# Voltage-ramp law for bias-temperature instability

**Conventions.** A model p-channel FinFET with an HfO$_2$ gate dielectric receives a negative gate bias at fixed temperature. $V$ is the magnitude of that bias and $D$ the magnitude of the threshold-voltage shift, with $D=0$ at $t=0$. The ramp is $V=Rt$ with constant $R>0$.

**General statement.** Assume that

1. at every constant $V>0$ the shift is $D=CV^mt^p$, with $C,m>0$ and $0<p\le1$;
2. $dD/dt$ depends on the present $D$ and $V$ alone.

Then a ramp from zero gives

$$D(V,R)=\frac{C\,V^{m+p}}{[R(1+m/p)]^p}.$$

## One-variable model

Take the assumed exponents $p=1/4$ and $m=3$. One state variable, $D$, then suffices, with the rate equation

$$\frac{dD}{dt}=\frac{K V^{12}}{D^3},\qquad K=\frac{C^4}{4}.$$

Multiplying by $4D^3$ gives $d(D^4)/dt=C^4V^{12}$, whose right side is free of $D$.

- **Constant voltage:** $D^4=C^4V^{12}t$, so $D=CV^3t^{1/4}$, as assumption 1 requires.
- **Ramp:** with $dt=dV/R$,

$$D^4=\frac{C^4}{R}\int_0^V v^{12}\,dv=\frac{C^4V^{13}}{13R},\qquad D=\frac{C\,V^{13/4}}{(13R)^{1/4}}.$$

The general statement gives the same expression, since $m+p=13/4$ and $1+m/p=13$.

## The same steps for any $m>0$ and $0<p\le1$

Eliminating $t$ from the constant-voltage law and its time derivative gives

$$\frac{dD}{dt}=p\,(CV^m)^{1/p}D^{1-1/p}
\quad\Longrightarrow\quad
\frac{d(D^{1/p})}{dt}=C^{1/p}V^{m/p}.$$

By assumption 2 this rate also holds during the ramp. Integrating with $dt=dV/R$ gives $D^{1/p}=C^{1/p}V^{1+m/p}/[R(1+m/p)]$, and its $p$-th power is the general statement.

## Both exponents from two ramps

Taking logarithms of the ramp law gives two slopes:

$$s_V=\left.\frac{\partial\ln D}{\partial\ln V}\right|_R=m+p,\qquad
s_R=\left.\frac{\partial\ln D}{\partial\ln R}\right|_V=-p.$$

Hence $p=-s_R$ and $m=s_V+s_R$.

For numbers, write $C=A/(V_0^3t_0^{1/4})$ with $V_0=1$ V, $t_0=1$ s and an assumed $A=$ 2 mV. The model gives:

| $R$ (V/s) | $V$ (V) | $D$ (mV) |
|---|---|---|
| 0.1 | 1.5 | 6.996 |
| 0.1 | 2 | 17.82 |
| 1 | 2 | 10.02 |

The first two rows give $s_V=$ 3.25, and the last two give $s_R=$ −0.250. Therefore $p=$ 0.250 and $m=$ 3.00, the exponents put into the model.

The plot below shows the model's ramp law on logarithmic axes for $R=$ 0.1 V/s and 1 V/s, with $m=3$, $p=1/4$ and $A=$ 2 mV held fixed; the points are the table's three rows. The two lines are straight and parallel, with the common slope $s_V=m+p$. At every voltage the faster ramp gives the smaller shift, by the same factor of 1.78, and this spacing fixes $s_R=-p$.

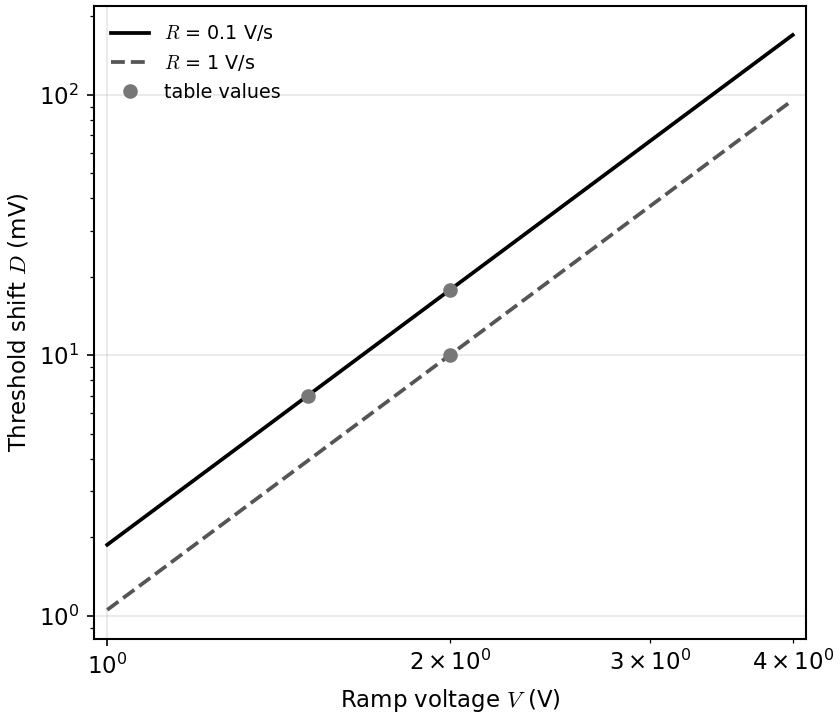

## Projection to use voltage

Equating the ramp law to $CV^mt_{\rm eq}^p$ gives the hold time at the end voltage that produces the same shift:

$$t_{\rm eq}=\frac{V}{R(1+m/p)}.$$

In the model this is 1/13 of the ramp time $V/R$. At a use voltage $V_u$, equal shift requires $V_u^mt_u^p=V^mt_{\rm eq}^p$, so

$$t_u=t_{\rm eq}\left(\frac{V}{V_u}\right)^{m/p}.$$

For the slow ramp to 2 V, $t_{\rm eq}=$ 1.54 s. At $V_u=$ 0.8 V the model reaches the same shift, 17.82 mV, after $t_u=$ 9.17 × 10⁴ s.